Tapered oxide for a uniformly doped field-plated trench

THE STATEMENT AND ITS CONVENTIONS

On the geometry. An n-type mesa occupies −a < x < a and has vertical walls. The coordinate y runs downward from the source toward the drain. The structure is planar: nothing varies along the trench, and charges are counted per unit length in that direction. Each wall is covered by oxide, and behind the oxide lies a metal plate connected to the source. The oxide thickness t(y) is measured horizontally, so the right-hand plate surface is x = a + t(y). Structure and potential are mirror-symmetric about x = 0, and it suffices to treat x ≥ 0.

On the charge. The mesa is fully depleted and its donors are ionised, so it holds the uniform charge density qN, with q the elementary charge. The oxide and the interface hold no charge. The absolute permittivities ε_s of the mesa and ε_ox of the oxide are constant scalars. The electrostatic potential ψ is zero on the plates, and contact potential differences are set to zero.

On the sign of E and the origin of y. In the blocking state ψ rises toward the drain, so the field vector −∇ψ points toward the source. E > 0 denotes its magnitude on the centre line. A uniform centre-line field means that V(y) = ψ(0, y) is linear in y. The origin is put where this linear law, extended if necessary, takes the source potential, so that V(y) = Ey.

On what is to be shown. A uniform centre-line field requires

t(y) = ε_ox [Ey/(qNa) − a/(2ε_s)]   (1)

wherever the right side is positive. Equivalently,

t(y) = m(y − y₀),   m = ε_ox E/(qNa),   y₀ = qNa²/(2ε_s E).   (2)

The pure number m is the slope of the plate against the vertical, and y₀ is the depth at which the taper starts from zero thickness.

ROUTE A: ADDING UP CHARGE SHEETS IN A SLICE

On the premise. Cut the structure into thin horizontal slices. Treat each slice as part of a structure whose oxide has the constant thickness t found at that depth. This is the slow-taper limit. The longitudinal displacement flux is taken to leave one face of the slice as it entered the other, so it drops out of Gauss's law, and the flux of the donors runs horizontally to the plate. The premise discards the change of the longitudinal flux across a slice and leaves the longitudinal field itself free.

On one sheet of donors. Take the donors between x = ξ and x = ξ + dξ, together with their mirror image. Each of the two sheets carries the charge dQ = qN dξ per unit wall area. By symmetry no flux crosses x = 0. Gauss's law then gives zero displacement for 0 < x < ξ, and the displacement dQ all the way from the sheet to the plate. The field of the sheet is therefore dQ/ε_s over the remaining semiconductor distance a − ξ, and dQ/ε_ox over the oxide distance t. No potential falls between the centre line and the sheet, so the sheet raises the centre line above the plate by S(ξ) dQ, where

S(ξ) = (a − ξ)/ε_s + t/ε_ox.   (3)

S is the inverse capacitance per unit area of the two layers in series between the sheet and the plate.

On the sum. Electrostatics with constant permittivities is linear, so the contributions of the sheets add:

V = qN ∫₀ᵃ S(ξ) dξ = qNa [a/(2ε_s) + t/ε_ox].   (4)

On the factor 1/2. The flux of every donor crosses the whole oxide, so t enters (4) with full weight. The flux of a donor at ξ crosses the semiconductor distance a − ξ, whose mean over the half-mesa is a/2. For the centre-line potential the distributed charge thus acts like one sheet of charge qNa placed halfway between the centre and the wall. The charge is qNa, and not 2qNa, because each of the two plates serves half of the mesa.

On imposing the uniform field. Equation (4) has the form qNa = CV, with the capacitance per unit wall area C = 1/[a/(2ε_s) + t/ε_ox]. Uniform doping and constant width give every slice the same charge. If V is to rise as Ey, then C must fall as 1/y, and t is the quantity left free to make it do so. Putting V = Ey in (4) and dividing by qNa gives

Ey/(qNa) = a/(2ε_s) + t/ε_ox.

Subtracting a/(2ε_s) and multiplying by ε_ox gives (1). Conversely, inserting (1) in (4) returns V = Ey. This completes the first derivation.

On what sets the field. Differentiating (4) with respect to depth, at constant N and a, gives

dV/dy = (qNa/ε_ox) dt/dy.   (5)

In the slice picture the longitudinal field is fixed by the slope of the oxide. A fully depleted section of constant thickness has no longitudinal field. Adding a constant to t raises the potential of every slice by the same amount and leaves the field as it was.

On where the drain voltage enters. Equation (5) contains no bias. To find its role, let a slice keep a neutral core, with a depleted layer of width w < a at each wall. When no current flows, a core connected to the drain is at the drain potential V_D. Summing (3) over the depleted sheets, from ξ = a − w to ξ = a, gives

V_D = qN [w²/(2ε_s) + wt/ε_ox].   (6)

The right side increases with w, and for the taper (1) it reaches Ey at w = a. Among the slices with y > y₀, those with Ey ≤ V_D are therefore fully depleted, and the deeper ones keep a core. Raising the bias lengthens the region of uniform field without changing E. To hold a voltage V_B at the field E, the taper must extend to the depth L = V_B/E. The thickness there is positive when V_B exceeds qNa²/(2ε_s).

ROUTE B: CONTINUING THE POTENTIAL OUTWARD FROM THE CENTRE LINE

On the problem posed. This route uses no slices and no capacitances, and it presupposes no shape for the plate. It prescribes the potential on the centre line, solves the two-dimensional field equations outward, and looks for the place where the potential has fallen to zero. The equations are

∂²ψ/∂x² + ∂²ψ/∂y² = −qN/ε_s in the mesa,
∂²ψ/∂x² + ∂²ψ/∂y² = 0 in the oxide.   (7)

At the wall, ψ and the normal displacement −ε ∂ψ/∂x are continuous, and the field on each side is taken to be continuous up to the wall. On a segment of the centre line the data are ψ = Ey, which is the requirement, and ∂ψ/∂x = 0, which follows from symmetry.

On why data on a line suffice. The following lemma is needed: if u is harmonic in a connected region, and u and ∂u/∂x both vanish on a vertical segment, then u vanishes throughout the region. To prove it, form f = ∂u/∂x − i ∂u/∂y. Laplace's equation and the equality of the mixed derivatives are the Cauchy–Riemann equations for f, so f is holomorphic in z = x + iy. Since u = 0 along the segment, ∂u/∂y vanishes there as well, and f = 0 on the segment. If the segment lies inside the region, the identity theorem gives f = 0 everywhere. If it lies on the boundary and f is continuous up to it, the Schwarz reflection principle first extends f across it, and the identity theorem applies again. Hence u is constant, and the constant is zero.

On the mesa. Consider

ψ_s(x, y) = Ey − qNx²/(2ε_s).   (8)

Its second derivative in x is −qN/ε_s and its second derivative in y is zero, so it satisfies (7). It also has the required value and normal derivative at x = 0. Any other solution with these data differs from (8) by a harmonic function to which the lemma applies, so (8) is the unique solution. It follows that ∂ψ/∂y = E across the entire width of the mesa. The parabolic cross-section is a consequence of the uniform centre-line field and needs no separate assumption.

On crossing the wall. At x = a, equation (8) gives the potential Ey − qNa²/(2ε_s) and the outward displacement qNa. The interface conditions hand both to the oxide, where the horizontal derivative must start as ∂ψ/∂x = −qNa/ε_ox. The function

ψ_ox(x, y) = Ey − qNa²/(2ε_s) − (qNa/ε_ox)(x − a)   (9)

has this value and this derivative at the wall. It is linear in x and y and hence harmonic. The lemma, now applied to a segment of the wall, shows that it is the unique continuation into the oxide.

On placing the plate. A plate at the source potential must lie where (9) vanishes. At fixed y, ψ_ox decreases steadily with x, so it has one zero in x > a if the wall potential is positive, and none otherwise. Writing that zero as x = a + t gives

(qNa/ε_ox) t = Ey − qNa²/(2ε_s).

Multiplying by ε_ox/(qNa) gives (1). The plate is a plane with tangent direction (m, 1), and the derivative of (9) along this direction is proportional to E − m qNa/ε_ox, which is zero by (2). The field thus meets the metal at a right angle, as a conductor requires. This completes the second derivation, and no step of it has restricted the size of m.

On the words "where this is positive". For y < y₀ the wall potential given by (8) is negative, so the zero of potential has been passed before the oxide is reached. The zero equipotential there lies inside the mesa, on the parabola y = qNx²/(2ε_s E). It starts at the origin and meets the wall at y = y₀, where it joins the plane of the plate. Setting t = 0 for 0 < y < y₀ does not continue the solution, since it would hold the wall at zero where (8) demands a negative value. A source boundary that follows the parabola does continue it.

On the choice of reference line. Averaging (8) over the width gives the mean potential Ey − qNa²/(6ε_s), which exceeds the wall potential by qNa²/(3ε_s). If y is measured from the depth at which the mean potential vanishes, the term a/(2ε_s) in (1) becomes a/(3ε_s). If y is measured from the depth at which the wall potential vanishes, the term disappears. All three forms describe the same plate with the same slope, and the factor 1/2 belongs to the centre-line origin.

On the total field. The horizontal field in the mesa is qNx/ε_s, so the magnitude of the field is smallest on the centre line and largest at the wall. In the oxide the field is the same at every point. From (8) and (9) the two magnitudes are

F_wall = √[E² + (qNa/ε_s)²],
F_ox = √[E² + (qNa/ε_ox)²] = E √(1 + 1/m²).   (10)

Neither depends on depth. A limit placed on the field magnitude in the semiconductor is therefore a limit on F_wall, which exceeds E. At given E, a slower taper means a larger oxide field, and F_ox/E grows as 1/m when m tends to zero.

WHAT EACH ROUTE ASSUMES

On the shared premises. Both routes use a planar, mirror-symmetric mesa of constant width, uniform doping, full depletion and constant permittivities. Both take the oxide and the interface to be free of charge and the plates to be at the source potential. Both are electrostatic, with no mobile charge in the depleted region. Neither contains a breakdown criterion, so E enters as a design input.

On the premise of route A. Route A adds that each slice responds to its own charge and its own oxide thickness, independently of its neighbours. The term lost in this way can be calculated for a curved profile V(y) = Ey + κy²/2, with κ constant. The method of route B then gives

ψ_s = V(y) − (qN + ε_s κ) x²/(2ε_s),
ψ_ox = V(y) − (qN + ε_s κ) [a²/(2ε_s) + a(x − a)/ε_ox] − κ(x − a)²/2.

Differentiation shows that these satisfy (7), the centre-line data and both interface conditions. Setting ψ_ox = 0 at x = a + t gives

V = qNa [a/(2ε_s) + t/ε_ox] + κ [a²/2 + ε_s at/ε_ox + t²/2].   (11)

The first term is the slice result (4), and the second is what the slices omit. For this family of profiles, route A is justified when the second term is small in magnitude compared with V. That term is proportional to the curvature κ of the potential, and a uniform field has κ = 0. This is why the two routes give the same thickness at any slope, although route A starts from a slow taper.

On where the routes differ. Route A ends the flux of each slice on its own plate, which then carries the charge −qNa per unit depth. In route B the surface charge density on the plate is −ε_ox F_ox, and a depth interval dy contains a plate length √(1 + m²) dy. With (10) and ε_ox E = m qNa, the plate charge per unit depth is

Q_p = −qNa (1 + m²).   (12)

Gauss's law locates the difference. The oxide carries the longitudinal flux ε_ox E t toward the source. This flux is larger at the lower face of a slice than at the upper face, by ε_ox E m dy = qNa m² dy, and the surplus ends on the plate. The slice value of the plate charge therefore requires m² ≪ 1, whereas the thickness (1) does not.

On the premises of route B. Route B needs no small slope, but it relies on the vertical wall and on the horizontal definition of t. The perpendicular distance from a point of the wall to the plane of the plate is t/√(1 + m²), which agrees with t through first order in m. Route B also places a condition on the ends. Take a finite section below y₀, with plates shaped by (1) and with its upper and lower faces held at the potentials (8) and (9). The uniqueness theorem for the Dirichlet problem then makes (8) and (9) its potential throughout. By the lemma these end values are also necessary for V = Ey. The taper is thus a necessary condition for the uniform field, and it is sufficient together with matching ends. Route B presupposes full depletion, so the depletion depth found from (6) remains a result of route A.

On a plate offset and an interface charge. Let the plate be at the potential ψ_p, and let the wall carry a uniform fixed charge Q_f per unit area, with qNa + Q_f > 0. In route A the charge is one more sheet, at ξ = a, and adds Q_f t/ε_ox to the potential difference V − ψ_p. In route B it raises the displacement in the oxide to qNa + Q_f, and the plate lies on the equipotential ψ_p. Both give

t(y) = ε_ox [Ey − ψ_p − qNa²/(2ε_s)]/(qNa + Q_f).   (13)

An offset moves the taper along y by ψ_p/E and leaves its slope unchanged. A positive interface charge reduces the slope needed for a given E.

On a uniaxial crystal. Let the mesa have the permittivity ε_x across its width and ε_y along its depth. Poisson's equation becomes ε_x ∂²ψ/∂x² + ε_y ∂²ψ/∂y² = −qN. A potential linear in y makes the second term vanish, and the normal displacement at the wall involves ε_x alone. Equations (8), (9) and (1) then hold with ε_s = ε_x, the component perpendicular to the wall.

A MODEL MESA FOR 1.2 kV

On the inputs. A model of a 4H-SiC mesa with thick trench oxide is to hold V_B = 1.2 kV. Its assumed parameters are a = 1 μm, N = 10¹⁷ cm⁻³, ε_s = 10 ε₀, ε_ox = 4 ε₀ and E = 2 MV/cm, where ε₀ is the vacuum permittivity. The ends are taken to match (8) and (9). The figures that follow belong to this model.

On the profile. The centre line reaches V_B at L = 6 μm. The taper starts at y₀ = 0.452 μm and has the slope m = 0.442, an angle of 23.9° to the vertical. Equation (1) gives:

y = 1.50 μm:   V = 300 V,   t = 0.463 μm
y = 3 μm:   V = 600 V,   t = 1.13 μm
y = 4.50 μm:   V = 900 V,   t = 1.79 μm
y = 6 μm:   V = 1200 V,   t = 2.45 μm

At y = L the two terms of (4) put 90.5 V across the half-mesa and 1109.5 V across the oxide. In a periodic array each trench must be at least 2t(L) wide at that depth, so the mesas occupy at most the fraction a/[a + t(L)] = 0.290 of the area.

The distance x from the centre line, in units of a, runs across the figure, which shows the potential (8) and (9) as a fraction of V_B at the four depths listed above, for a = 1 μm, N = 10¹⁷ cm⁻³ and E = 2 MV/cm. Every curve falls along a parabola of the same shape in the mesa and with the same slope in the oxide, until it reaches zero at the plate, x = a + t(y). Equal steps in depth raise the potential by equal amounts and so move the plate outward by equal distances, which is the linear taper (1).

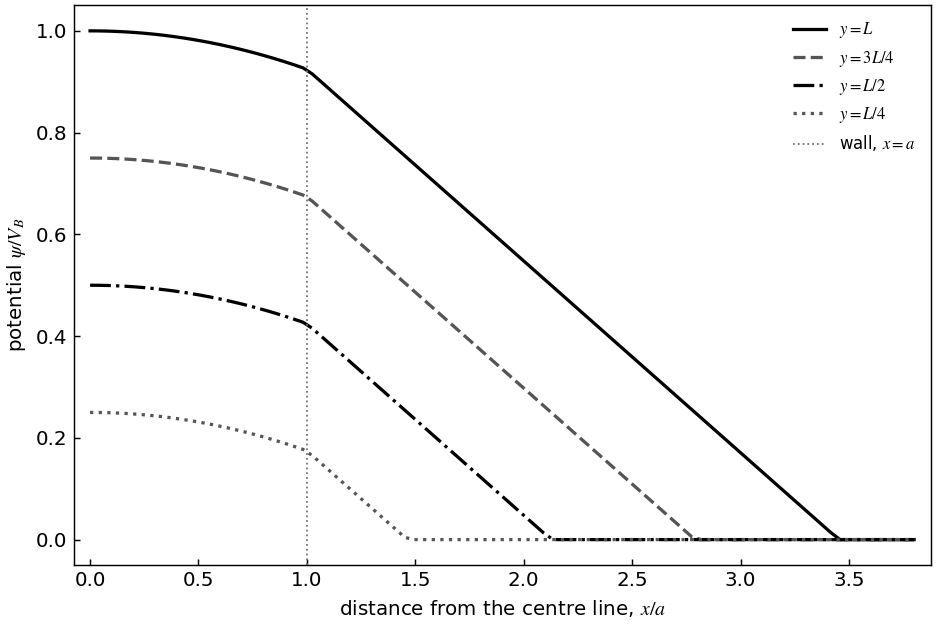

On the fields and the corrections. Equation (10) gives F_wall = 2.70 MV/cm and F_ox = 4.95 MV/cm. By (12), the plate charge is 1.20 times the slice value. The band gap of 4H-SiC is 3.26 eV (compiled value, Deguchi 2016), and an assumed plate offset equal to this gap divided by q moves the taper by 16.3 nm according to (13).

On what the plates change. Without plates, and with no variation in x, Poisson's equation makes the field fall with depth at the rate qN/ε_s. Starting from E, it reaches zero after ε_s E/(qN) = 1.11 μm, having supported ε_s E²/(2qN) = 111 V. With the tapered plates the donor flux leaves sideways, and the same doping at the same centre-line field supports 1.2 kV over 6 μm.